# Baeck–An formula: the correction for curved diabatic elements

## Statement

Two electronic states, coupled to no others, are described along a cut with coordinate $x$ in a real orthonormal diabatic basis with vanishing derivative couplings:

$$H=\bar E(x)\,\mathbb 1+\frac12\begin{pmatrix}X&Y\\Y&-X\end{pmatrix}.$$

The vector $\mathbf r=(X,Y)$ is smooth and nonzero, and primes denote $\partial_x$. The adiabatic states $|\pm\rangle$ have the gap $D=|\mathbf r|$ and the coupling $d=\langle-|\partial_x|+\rangle$. Where $D''\ge0$, the Baeck–An estimate of $|d|$ is

$$d_{\rm BA}=\tfrac12\sqrt{D''/D}.$$

For linear diabats and constant coupling, $X=Fx$ and $Y=2\gamma$ with $F,\gamma>0$,

$$D=\sqrt{F^2x^2+4\gamma^2},\qquad d_{\rm BA}=|d|=\frac{F\gamma}{D^2},\tag{1}$$

a Lorentzian of height $F/(4\gamma)$ and area $\pi/2$.

The assumption examined here is **linearity**, $\mathbf r''=0$. Without it,

$$d_{\rm BA}^2=d^2+\frac{\mathbf r\cdot\mathbf r''}{4D^2}.\tag{2}$$

Let the gap have a minimum $D_0>0$ at $x=0$, with $\mathbf r'(0)\ne0$. The basis can then be chosen so that

$$X=Fx+\tfrac12Ax^2+O(x^3),\qquad Y=D_0+\tfrac12Bx^2+O(x^3),\tag{3}$$

with $F>0$. Define $u=Fx/D_0$ and $\varepsilon=D_0B/F^2$. At the minimum,

$$\frac{d_{\rm BA}(0)}{|d(0)|}=\sqrt{1+\varepsilon}=1+\frac\varepsilon2+O(\varepsilon^2).\tag{4}$$

As $D_0\to0$ at fixed $u$, $F$, $A$ and $B$, with bounded third derivatives, the first correction to the profile is

$$d_{\rm BA}-|d|=\frac{B+Au}{4F}+O(D_0).\tag{5}$$

The areas $\Theta_{\rm BA}$ and $\Theta$ under $d_{\rm BA}(x)$ and $|d(x)|$ in the window $|u|\le1$, between the half-height points of the Lorentzian, obey

$$\frac{\Theta_{\rm BA}}{\Theta}=1+\frac{2\varepsilon}{\pi}+O(D_0^2).\tag{6}$$

On a uniform path $x=vt$, $\ddot D=v^2D''$. The time version $\tfrac12(\ddot D/D)^{1/2}=|v|\,d_{\rm BA}$ therefore estimates $|vd|$ with the same relative errors.

## Proof

**Where linearity enters.** Write $\mathbf r=D(\cos\varphi,\sin\varphi)$. The eigenvectors are

$$|+\rangle=\left(\cos\tfrac\varphi2,\ \sin\tfrac\varphi2\right),\qquad|-\rangle=\left(-\sin\tfrac\varphi2,\ \cos\tfrac\varphi2\right),$$

so that

$$d=\frac{\varphi'}2=\frac{XY'-YX'}{2D^2}.$$

Differentiating $\mathbf r$ twice and projecting on its own direction gives

$$\frac{\mathbf r\cdot\mathbf r''}{D}=D''-D\varphi'^2.$$

Division by $4D$ yields (2). The curvature of the gap thus has two sources: the rotation of $\mathbf r$, which is the coupling, and the component of $\mathbf r''$ along $\mathbf r$. Linearity enters by removing the second. With $X=Fx$ and $Y=2\gamma$ one has $d=-F\gamma/D^2$, and $\varphi$ runs from $\pi$ to $0$, which proves (1) and its area.

**At the minimum.** There $\mathbf r\cdot\mathbf r'=DD'=0$. A constant orthogonal change of basis rotates or reflects $\mathbf r$ without changing $D$ or $|d|$. It can place $\mathbf r(0)$ along the positive $Y$ axis and $\mathbf r'(0)$ along the positive $X$ axis, which gives (3). Then $|d(0)|=F/(2D_0)$, and (2) becomes

$$d_{\rm BA}^2(0)=\frac{F^2+D_0B}{4D_0^2}.$$

This proves (4).

**Away from the minimum.** Rearrange (2) as

$$d_{\rm BA}-|d|=\frac{\mathbf r\cdot\mathbf r''}{4D^2\,(d_{\rm BA}+|d|)}.$$

At fixed $u$ the coordinate $x=D_0u/F$ is of order $D_0$, and (3) gives $\mathbf r\cdot\mathbf r''=D_0(B+Au)+O(D_0^2)$. Up to relative corrections of order $D_0$,

$$D^2=D_0^2(1+u^2),\qquad d_{\rm BA}+|d|=\frac{F}{D_0(1+u^2)}.$$

The factors $1+u^2$ cancel, leaving (5).

Integrate (5) over $|u|\le1$ with $dx=D_0\,du/F$. The term in $A$ is odd and drops out, so $\Theta_{\rm BA}-\Theta=\varepsilon/2+O(D_0^2)$. Since $\Theta=\pi/4+O(D_0)$, (6) follows.

## Size on a cut beside a model ethylene intersection

Let $x$ be a twist angle and $y$ a pyramidalisation angle, both measured in radians from the intersection. Assume the form

$$X=Fx,\qquad Y=Gy+\tfrac12Kx^2,$$

with assumed parameters $F$ = 3 eV/rad, $G$ = 2 eV/rad and $K$ = 2 eV/rad². All numbers below belong to this model, not to the molecule.

The cut runs along $x$ at $y=b\ne0$. Reversing the sign of one basis state when $b<0$ brings it to the form (3), with

$$D_0=G|b|,\qquad A=0,\qquad B=K\,\mathrm{sgn}\,b,\qquad\varepsilon=\frac{GKb}{F^2}.$$

The squared gap is $D^2=D_0^2S$, where $S=1+(1+\varepsilon)u^2+\varepsilon^2u^4/4$. For $|\varepsilon|<1$ its minimum lies at $x=0$, and in the window $|u|\le1$

$$|d|=\frac{F}{2D_0}\,\frac{1-\varepsilon u^2/2}{S},\qquad d_{\rm BA}=\frac{F}{2D_0}\,\frac{\sqrt{(1-\varepsilon u^2/2)^2+\varepsilon(1+\varepsilon u^2/2)S}}{S}.$$

Half the change of $\varphi$ across the window gives $\Theta=\arctan[1/(1+\varepsilon/2)]$, and $\Theta_{\rm BA}$ follows by quadrature. The table sets the relative errors from these unexpanded expressions beside the first corrections (4) and (6).

| $b$ (rad) | $D_0$ (eV) | $\lvert d(0)\rvert$ (1/rad) | $d_{\rm BA}(0)$ (1/rad) | Error at $x=0$ (%) | $\varepsilon/2$ (%) | Area error (%) | $2\varepsilon/\pi$ (%) |
|---|---|---|---|---|---|---|---|
| −0.25 | 0.50 | 3.00 | 2.83 | -5.72 | -5.56 | -6.82 | -7.07 |
| −0.05 | 0.10 | 15.00 | 14.83 | -1.12 | -1.11 | -1.40 | -1.41 |
| 0.05 | 0.10 | 15.00 | 15.17 | 1.11 | 1.11 | 1.42 | 1.41 |
| 0.25 | 0.50 | 3.00 | 3.16 | 5.41 | 5.56 | 7.32 | 7.07 |

Cuts at $\pm b$ have the same minimum gap and the same $|d(0)|$, but the formula overestimates the coupling for $b>0$ and underestimates it for $b<0$. As the cut approaches the intersection, the magnitude of the absolute error tends by (5) to $K/(4F)$ = 0.167 rad⁻¹. The coupling $|d(0)|$ grows as $1/|b|$, so the relative error vanishes linearly in $b$.

By (4), the relative error at the minimum stays within a tolerance $\eta$ when $(1-\eta)^2-1\le\varepsilon\le(1+\eta)^2-1$. For $\eta$ = 5 % this admits cuts from $b$ = −0.219 rad to $b$ = 0.231 rad.

The relative error of $d_{\rm BA}$, at the minimum and in the area over $|u|\le1$, is plotted against $b$ beside the first corrections $\varepsilon/2$ and $2\varepsilon/\pi$, for $F$ = 3 eV/rad, $G$ = 2 eV/rad and $K$ = 2 eV/rad². Both errors change sign at the intersection and depart from their first corrections only gradually as $|b|$ grows. The area error is the larger in magnitude on either side, so it reaches the horizontal lines at $\pm$5 % closer to the intersection.

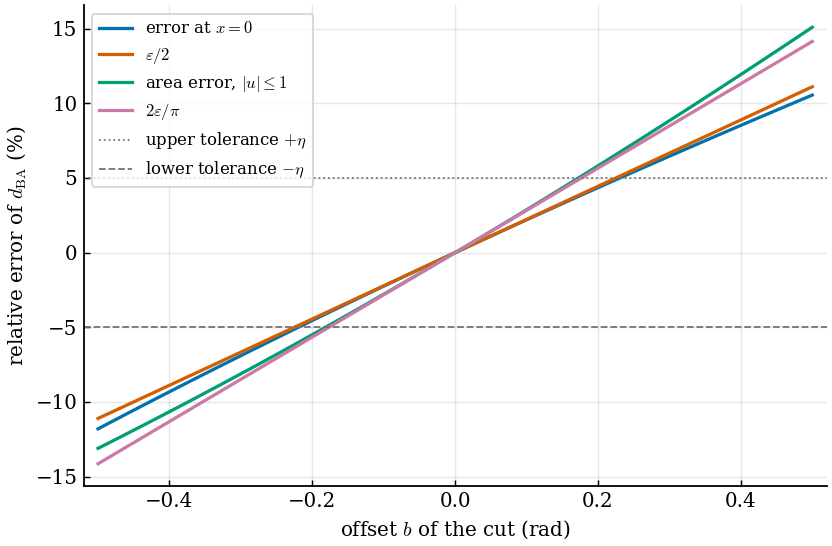

